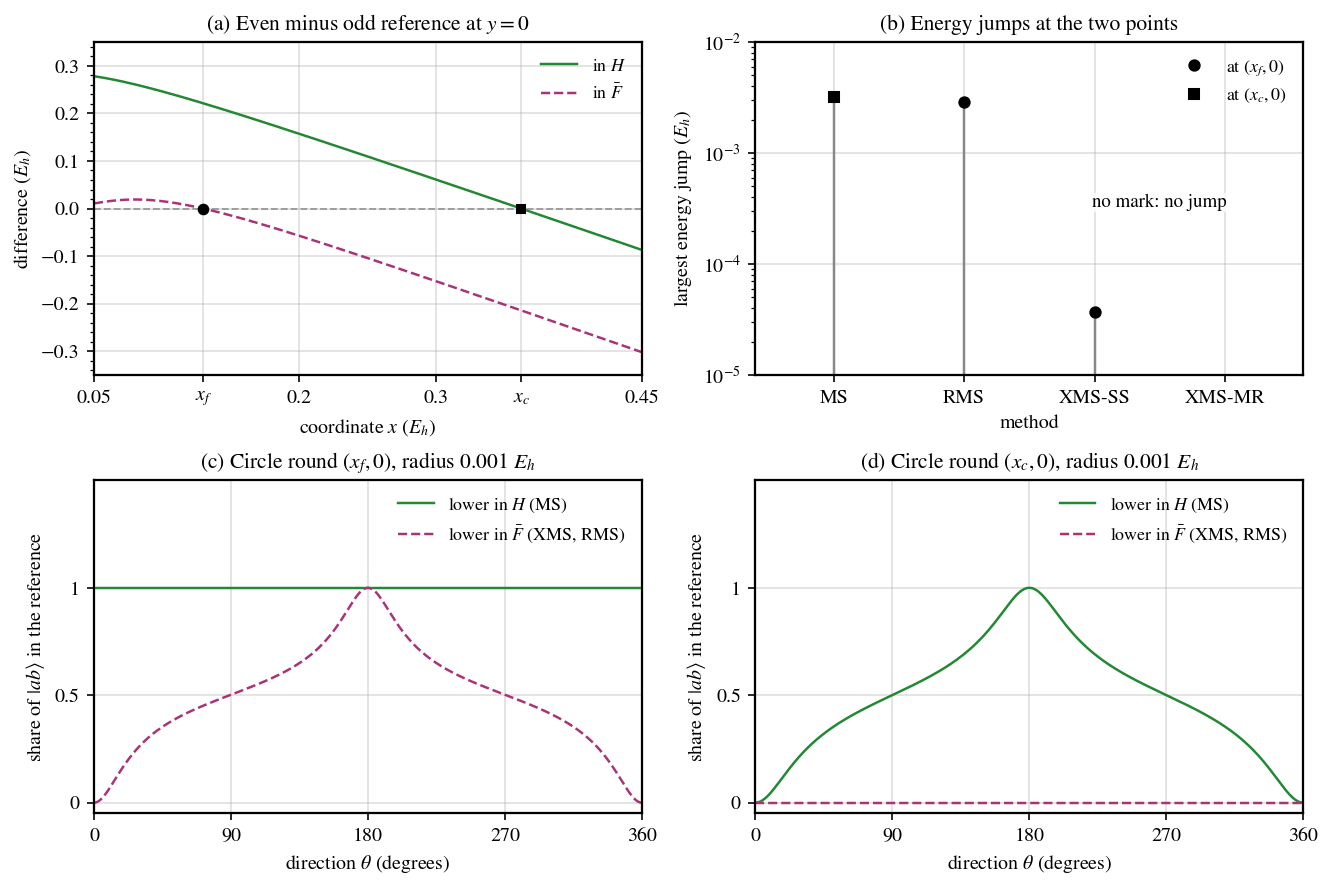

# One method for each loop

A model molecule with four electrons has two coordinates, $x$ and $y$. Three variants of second-order perturbation theory (CASPT2) start from different mixtures of an even state and the odd state $|ab\rangle$. MS takes eigenstates of the Hamiltonian $H$; RMS and XMS-SS take those of the state-averaged Fock operator $\bar F$.

## Exercise

1. A loop shrinks onto each marked point. Choose MS or RMS for each, so that the energies reach one limit from every direction. Justify each choice from the references.
2. How far apart are the two states in $H$ where RMS fails?
3. One method must serve both loops, with jumps between directions below $10^{-4}\,E_h$. Does XMS-SS qualify, and what makes it differ from RMS?

## Solution

1. A reference that changes with direction has no unique limit at the centre. The flat curves therefore decide: MS in (c), RMS in (d).
2. Above $x_f$, the green line in (a) reads about $0.22\,E_h$, or 6 eV. RMS jumps although the states are far from degenerate: only their $\bar F$ values cross.
3. Yes. In (b) its jump is roughly $3\times10^{-3}/(4\times10^{-5})\approx75$ times smaller than that of RMS, a ratio specific to this model. Both share the dashed references, but RMS also builds a separate Fock operator from each, which turns with them. XMS-SS keeps the average.